\section*{The carbon d amplitude of a methane model from unequal L\"owdin populations}

\subsection*{Problem}

A closed-shell model of methane has carbon at the origin and four hydrogen atoms at the corners of a regular tetrahedron. In orientation I the atoms H$_1$ to H$_4$ lie along $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$. Orientation II is obtained by a half turn of the molecule about $(1,1,1)$, which leaves H$_1$ in place.

The basis functions are real, normalised and referred to fixed laboratory axes. Each hydrogen carries one s function $h_k$. Carbon carries one s function, three p functions $p_j$ and six Cartesian d functions with a common radial factor $f(r)$,
\begin{equation}
\chi_{xx}=\frac{x^2f}{\sqrt3},\qquad \chi_{xy}=xy\,f,\qquad\text{and likewise } \chi_{yy},\ \chi_{zz},\ \chi_{yz},\ \chi_{xz}.
\end{equation}
In orientation I put $d_x=\chi_{yz}$, $d_y=\chi_{xz}$, $d_z=\chi_{xy}$ and $t_j=\frac12\sum_k\epsilon_{kj}h_k$, where $\epsilon_{kj}=\pm1$ is component $j$ of the direction listed for H$_k$. Two valence electrons occupy a totally symmetric ($a_1$) orbital, and six occupy the normalised $t_2$ orbitals
\begin{equation}
\psi_j=c_t\,t_j+c_p\,p_j+c_d\,d_j,\qquad j=x,y,z.
\end{equation}
These are bonding in the sense $c_tc_p>0$, and all orbitals turn with the molecule. The overlaps are assumed parameters of the model: $\eta=\langle h_k|h_l\rangle=0.2$ for $k\ne l$, $\sigma=\langle t_j|p_j\rangle=0.5$ and $\tau=\langle t_j|d_j\rangle=0.4$. The coefficients to be inferred are therefore those of the model.

A L\"owdin analysis in orientation II gives the following contributions of the $t_2$ shell to the hydrogen populations:
\begin{equation}
N_1=0.6371\quad\text{on H}_1,\qquad N_2=0.6435\quad\text{on each of H}_2,\ \text{H}_3,\ \text{H}_4 .
\end{equation}
These data are made for the exercise and are rounded to a step of $q=0.0001$.

\begin{enumerate}
\item[(a)] Find how Mulliken populations, Mayer indices and L\"owdin populations respond to a change of basis within each atom.
\item[(b)] Show that the turn from I to II is a non-orthogonal change of this kind.
\item[(c)] Express $N_1$ and $N_2$ through $\mathbf c=(c_t,c_p,c_d)^T$.
\item[(d)] Infer $\mathbf c$ from the data.
\item[(e)] Carry the rounding errors through to $\mathbf c$.
\item[(f)] Predict the $t_2$ contributions to the hydrogen populations and C--H indices that are independent of orientation, and decide whether $N_1\ne N_2$ by itself implies $c_d\ne0$.
\end{enumerate}

\subsection*{Solution (a): invariance conditions}

Write the linearly independent basis as a row $\chi$ with overlap matrix $S$. The occupied orbitals are $\chi C$, and the spin-summed density matrix is $P=2CC^T$. Let $\Pi_A$ be the diagonal matrix with ones at the functions of atom $A$ and zeros elsewhere. The Mulliken population, the Mayer index for $A\ne B$ and the L\"owdin population are
\begin{equation}
N_A^{M}=\mathrm{tr}(\Pi_APS),\qquad B_{AB}=\mathrm{tr}(\Pi_APS\,\Pi_BPS),\qquad N_A^{L}=\mathrm{tr}(\Pi_AP^{L}),
\end{equation}
with $P^L=S^{1/2}PS^{1/2}$. All matrix square roots are the positive definite ones. The charge of a hydrogen atom, in elementary charges, is one minus its population.

Let $\chi'=\chi T$, with $T$ nonsingular and block diagonal in the atoms, so that $T\Pi_A=\Pi_AT$. The same orbitals have the coefficients $C'=T^{-1}C$. Hence
\begin{equation}
S'=T^TST,\qquad P'=T^{-1}P\,(T^{-1})^T,\qquad P'S'=T^{-1}(PS)\,T .
\end{equation}
In the traces for $N_A^M$ and $B_{AB}$, the matrix $T$ commutes with the projectors and cancels against $T^{-1}$ by cyclic permutation. Mulliken populations and Mayer indices are thus invariant for every such $T$.

For the L\"owdin matrix define $U=S^{1/2}\,T\,S'^{-1/2}$. It is orthogonal, because $U^TU=S'^{-1/2}S'S'^{-1/2}=1$. Substitution gives $P'^L=U^TP^LU$, and so
\begin{equation}
N_A'^{L}-N_A^{L}=\mathrm{tr}\left[(U\Pi_AU^T-\Pi_A)\,P^L\right].
\end{equation}
The bracket $U\Pi_AU^T-\Pi_A$ is symmetric. The difference therefore vanishes for all atoms and every symmetric $P$ if and only if $U$ commutes with each $\Pi_A$, that is, if $U$ is block diagonal.

If $T$ is orthogonal (unitary, for complex functions), $T^TS^{1/2}T$ is positive definite and has the square $S'$. It then equals $S'^{1/2}$, which gives $U=T$ and invariant L\"owdin populations. Orthogonality is sufficient but not necessary, since a positive multiple of $T$ gives the same $U$. Parts (b) and (c) supply a non-orthogonal $T$ for which invariance fails.

Invariance for every block-diagonal $T$ is restored by orthonormalising each atom first. Let $D=\sum_A\Pi_AS\,\Pi_A$, so that $D'=T^TDT$. The bases $\chi D^{-1/2}$ and $\chi'D'^{-1/2}$ are connected by
\begin{equation}
O=D^{1/2}\,T\,D'^{-1/2},\qquad O^TO=1 .
\end{equation}
This matrix is block diagonal and orthogonal, so the two bases give the same L\"owdin populations.

\subsection*{Solution (b): turning the Cartesian d set}

Each shell is closed under rotation. Turning the molecule against fixed axes is therefore equivalent to a block-diagonal change of basis, whose blocks are $1$ for an s function and an orthogonal rotation matrix for a p set.

The spherical averages obey $\overline{x^4}=3\,\overline{x^2y^2}$, which gives $\langle\chi_{xx}|\chi_{yy}\rangle=1/3$. The three mixed d functions are orthonormal and orthogonal to the three squares. Introduce
\begin{equation}
d_\perp=\frac{\chi_{yz}-\chi_{xz}}{\sqrt2},\qquad e=\frac{\chi_{xx}-\chi_{yy}}{\sqrt2},
\end{equation}
for which $\langle d_\perp|d_\perp\rangle=1$, $\langle e|e\rangle=2/3$ and $\langle d_\perp|e\rangle=0$. The half turn replaces $x$ by $(-x+2y+2z)/3$, and $y$ and $z$ cyclically. It carries $d_\perp=z(y-x)f/\sqrt2$ into
\begin{equation}\label{eq:turned}
d_\perp'=\frac{(2x+2y-z)(x-y)f}{3\sqrt2}=\frac13\,d_\perp+\frac{2}{\sqrt3}\,e .
\end{equation}
The function keeps its norm, since $\frac19+\frac43\cdot\frac23=1$. The sum of its squared coefficients in the Cartesian basis, however, changes from $1$ to $\frac19+\frac43=\frac{13}{9}$. The d block of $T$ is not orthogonal.

\subsection*{Solution (c): the forward model}

The permutations of $x,y,z$ form a group $C_{3v}$ that maps the molecule onto itself in both orientations and acts on the basis by permutation matrices. Symmetry-adapted combinations are thus reached by an orthogonal matrix. By the argument in (a), $S^{1/2}$ transforms under it as $S$ does and can be formed block by block.

\emph{Totally symmetric block.} The carbon s function, $\sum_kh_k$ and $\chi_{xx}+\chi_{yy}+\chi_{zz}\propto r^2f$ have the same overlaps in both orientations. The $a_1$ orbital is built from them and gives the same population to all four hydrogen atoms.

\emph{Axial block.} Let $t_\parallel=(t_x+t_y+t_z)/\sqrt3$, and define $p_\parallel$ and $d_\parallel$ likewise. The turn leaves $p_\parallel$ and $d_\parallel\propto[(x+y+z)^2-r^2]f$ unchanged. In both orientations the overlap matrix of $(t_\parallel,p_\parallel,d_\parallel)$ is
\begin{equation}
S_\parallel=\begin{pmatrix}1-\eta&\sigma&\tau\\ \sigma&1&0\\ \tau&0&1\end{pmatrix},
\end{equation}
and the axial orbital has the coefficients $\mathbf c$. The combination $\tau p_\parallel-\sigma d_\parallel$ is orthogonal to $t_\parallel$ and splits off. What remains is a two-by-two matrix $M$ with trace $2-\eta$ and determinant $\Delta^2=1-\eta-\sigma^2-\tau^2$. With $\Delta>0$, the Cayley--Hamilton theorem gives $M^{1/2}=(M+\Delta\,1)/\sqrt{\mathrm{tr}\,M+2\Delta}$. The first row of $S_\parallel^{1/2}$ is therefore
\begin{equation}
\mathbf v^T=\frac{(1-\eta+\Delta,\ \sigma,\ \tau)}{\sqrt{2-\eta+2\Delta}}=(0.815800,\ 0.286346,\ 0.229077).
\end{equation}
The amplitude of the axial orbital on the L\"owdin counterpart of $t_\parallel$ is $\alpha=\mathbf v\cdot\mathbf c$.

\emph{Transverse blocks.} Four functions are odd under $x\leftrightarrow y$ in orientation II: $t_\perp=(h_2-h_3)/\sqrt2$, the turned image of $(p_x-p_y)/\sqrt2$, $d_\perp$ and $e$. The last two have angular momentum $l=2$. By tetrahedral symmetry the projection of $t_\perp$ on the $l=2$ functions is $\tau d_\perp'$. Equation~\eqref{eq:turned} then gives $\langle t_\perp|d_\perp\rangle=\tau/3$ and $\langle t_\perp|e\rangle=4\tau/(3\sqrt3)$, so that
\begin{equation}
S_\perp=\begin{pmatrix}1-\eta&\sigma&\tau/3&4\tau/(3\sqrt3)\\ \sigma&1&0&0\\ \tau/3&0&1&0\\ 4\tau/(3\sqrt3)&0&0&2/3\end{pmatrix}.
\end{equation}
The transverse orbital has the coefficients $(c_t,\ c_p,\ c_d/3,\ 2c_d/\sqrt3)$. The eigenvalues of $S_\perp$ are 0.2326, 0.7565, 1.0000 and 1.4776, and replacing them by their square roots in the spectral decomposition gives $S_\perp^{1/2}$. If $(\rho_1,\rho_2,\rho_3,\rho_4)$ is its first row, the amplitude on the L\"owdin counterpart of $t_\perp$ is $\beta=\mathbf w\cdot\mathbf c$, with
\begin{equation}
\mathbf w^T=\left(\rho_1,\ \rho_2,\ \frac{\rho_3}{3}+\frac{2\rho_4}{\sqrt3}\right)=(0.821045,\ 0.285109,\ 0.252846).
\end{equation}
The second transverse orbital is the degenerate partner of the first under $C_{3v}$ and has the same block and the same amplitude.

\emph{Atomic sums.} The combination $t_\parallel=(3h_1-h_2-h_3-h_4)/\sqrt{12}$ has the squared coefficient $3/4$ on H$_1$ and $1/12$ on each other hydrogen. The three $t_j$ together have the weight $3/4$ on every hydrogen, which leaves to the transverse pair $0$ on H$_1$ and $2/3$ on each of the others. With two electrons per orbital,
\begin{equation}\label{eq:forward}
N_1=\frac32\alpha^2,\qquad N_2=\frac16\alpha^2+\frac43\beta^2,\qquad N_2-N_1=\frac43(\beta^2-\alpha^2).
\end{equation}
In orientation I all three orbitals have the block $S_\parallel$, so each hydrogen receives $\frac32\alpha^2$. In orientation II the L\"owdin charge of H$_1$ exceeds that of the other three by $N_2-N_1=0.0064$, although the electron density is tetrahedral.

\subsection*{Solution (d): inversion}

Fix the overall sign of the orbitals by $\alpha>0$. Equation~\eqref{eq:forward} gives
\begin{equation}
\alpha=\sqrt{\frac{2N_1}{3}}=0.65172,\qquad |\beta|=\sqrt{\frac34\left(N_2-\frac{N_1}{9}\right)}=0.65539.
\end{equation}
Let $W$ be the matrix with rows $\mathbf v^T$ and $\mathbf w^T$, and let $\mathbf a=(\alpha,\beta)^T$. The unknown vector obeys $W\mathbf c=\mathbf a$ and $\mathbf c^TS_\parallel\mathbf c=1$. The general solution of the linear equations is
\begin{equation}
\mathbf c=S_\parallel^{-1}W^TG^{-1}\mathbf a+\xi\,\mathbf n,\qquad G=WS_\parallel^{-1}W^T,
\end{equation}
where $\mathbf n$ is the positive multiple of $\mathbf w\times\mathbf v$ with $\mathbf n^TS_\parallel\mathbf n=1$. Since $W\mathbf n=0$, the cross term in the norm vanishes, and normalisation requires
\begin{equation}
\xi^2=1-\mathbf a^TG^{-1}\mathbf a .
\end{equation}
For $\beta<0$ the quadratic form is 2845, which exceeds one and admits no real $\xi$. For $\beta>0$ it is 0.4500, so $\xi=\pm0.7416$. The negative root gives $\mathbf c^T=(1.26,\ -1.16,\ -0.18)$, which has $c_tc_p<0$ and violates the bonding premise. The positive root is the answer:
\begin{equation}
c_t=0.5700,\qquad c_p=0.6040,\qquad c_d=0.0602.
\end{equation}

\subsection*{Solution (e): propagation of errors}

Hold the overlaps fixed and work to first order in the data errors. Differentiating \eqref{eq:forward} gives
\begin{equation}
\delta\alpha=\frac{\delta N_1}{3\alpha},\qquad \delta\beta=\frac{3}{8\beta}\left(\delta N_2-\frac{\delta N_1}{9}\right).
\end{equation}
The three conditions on $\mathbf c$ give $\mathbf v\cdot\delta\mathbf c=\delta\alpha$, $\mathbf w\cdot\delta\mathbf c=\delta\beta$ and $(S_\parallel\mathbf c)\cdot\delta\mathbf c=0$. If $J$ has the rows $\mathbf v^T$, $\mathbf w^T$ and $(S_\parallel\mathbf c)^T$, then $\delta\mathbf c=K\,(\delta N_1,\delta N_2)^T$ with
\begin{equation}
K=J^{-1}\begin{pmatrix}1/(3\alpha)&0\\ -1/(24\beta)&3/(8\beta)\\ 0&0\end{pmatrix}
=\begin{pmatrix}7.11&-6.11\\ 2.06&-2.82\\ -25.65&25.27\end{pmatrix}.
\end{equation}
The determinant $\det J=[\mathbf v\times(\mathbf w-\mathbf v)]\cdot S_\parallel\mathbf c$ is linear in $\mathbf w-\mathbf v$, a vector of length 0.0244. If the analysis were invariant, $\mathbf w$ would equal $\mathbf v$, the matrix $J$ would be singular, and the two data would not determine $\mathbf c$. The entries of the last row of $K$ cancel to within a twentieth of either. An error common to both data is thus multiplied by $-0.38$ in $c_d$, whereas an error in $N_2$ alone is multiplied by $25.3$.

Take the two rounding errors as independent and uniform between $-q/2$ and $q/2$. The three equal entries $N_2$ share one rounding error and count as one datum. Each error has the variance
\begin{equation}
u^2=\frac1q\int_{-q/2}^{q/2}s^2\,ds=\frac{q^2}{12},\qquad u=0.000029.
\end{equation}
The covariance matrix of $\mathbf c$ is $u^2KK^T$, and the standard uncertainties are $u\,(K_{i1}^2+K_{i2}^2)^{1/2}$:
\begin{equation}
c_t=0.5700\pm0.0003,\qquad c_p=0.6040\pm0.0001,\qquad c_d=0.0602\pm0.0010.
\end{equation}
The correlation coefficient of $c_t$ and $c_d$ is $-0.998$. The largest first-order error that rounding can produce in $c_d$ is $\frac q2(|K_{31}|+|K_{32}|)=0.0025$, and the inferred $c_d$ is more than ten times this bound.

\subsection*{Solution (f): invariant quantities}

By (a), Mulliken populations and Mayer indices may be evaluated in orientation I. There each $t_2$ orbital contributes a block $2\mathbf c\,(S_\parallel\mathbf c)^T$ to $PS$. The $a_1$ orbital adds a separate term to the populations and to the C--H indices, because neither $PS$ nor the carbon projector connects different symmetry species. Define the hydrogen share of one $t_2$ orbital,
\begin{equation}
m=c_t\,(S_\parallel\mathbf c)_t=c_t\left[(1-\eta)c_t+\sigma c_p+\tau c_d\right]=0.4457.
\end{equation}
The carbon share is $1-m$ by normalisation. One orbital contributes $2m$ to the summed hydrogen populations and $4m(1-m)$ to the summed C--H indices. Three orbitals divided among four equivalent atoms give
\begin{equation}
N_{\rm H}^M(t_2)=\frac32\,m,\qquad B_{\rm CH}(t_2)=3m(1-m).
\end{equation}
The gradient of $m$ with respect to $\mathbf c$ is $\mathbf g=\big(2(1-\eta)c_t+\sigma c_p+\tau c_d,\ \sigma c_t,\ \tau c_t\big)^T$. Including the correlations, the uncertainty of $m$ is $u_m=u\,|K^T\mathbf g|$, and those of the two predictions are $\frac32u_m$ and $3|1-2m|\,u_m$. For every hydrogen atom and in every orientation,
\begin{equation}
N_{\rm H}^M(t_2)=0.6686\pm0.0002,\qquad B_{\rm CH}(t_2)=0.74117\pm0.00004.
\end{equation}

In orientation I the functions $p_j$ and $d_j$ are already orthonormal and orthogonal to the other carbon functions. Orthonormalising each atom first therefore leaves $S_\parallel$ unchanged. The L\"owdin contribution obtained in this way is $\frac32\alpha^2=0.6371$ on all four hydrogen atoms, and by (a) it has this value in every orientation.

Finally, set $c_d=0$ and keep $\alpha$ and the normalisation. The bonding solution is $c_t=0.5854$, $c_p=0.6081$, and \eqref{eq:forward} gives $N_2-N_1=0.0040$. The splitting survives because the d functions enter $S^{1/2}$ whatever their coefficients in the orbitals, so that $\mathbf w$ and $\mathbf v$ differ in their first two components as well. Unequal L\"owdin charges do not by themselves imply $c_d\ne0$. The d amplitude is fixed by the excess of the given splitting, 0.0064, over this value.

Repeating this step for other values of $c_d$, with $\alpha=0.65172$ and the normalisation kept, gives the plotted splitting $N_2-N_1$ of the bonding solution for $\eta=0.2$, $\sigma=0.5$ and $\tau=0.4$. The curve is nearly straight, passes through 0.0040 at $c_d=0$ and reaches the given splitting at $c_d=0.0602$. It crosses zero at a negative $c_d$, so equal L\"owdin charges would not imply $c_d=0$ either.

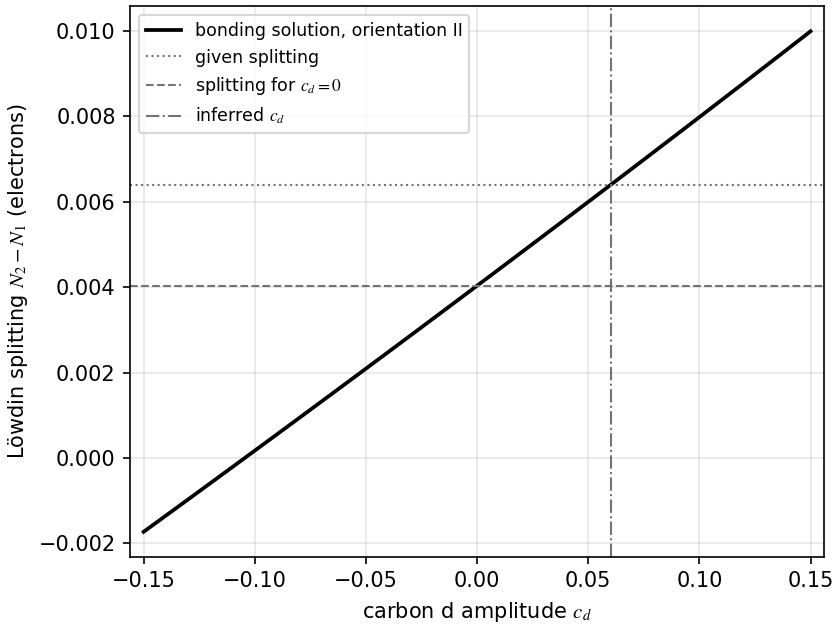

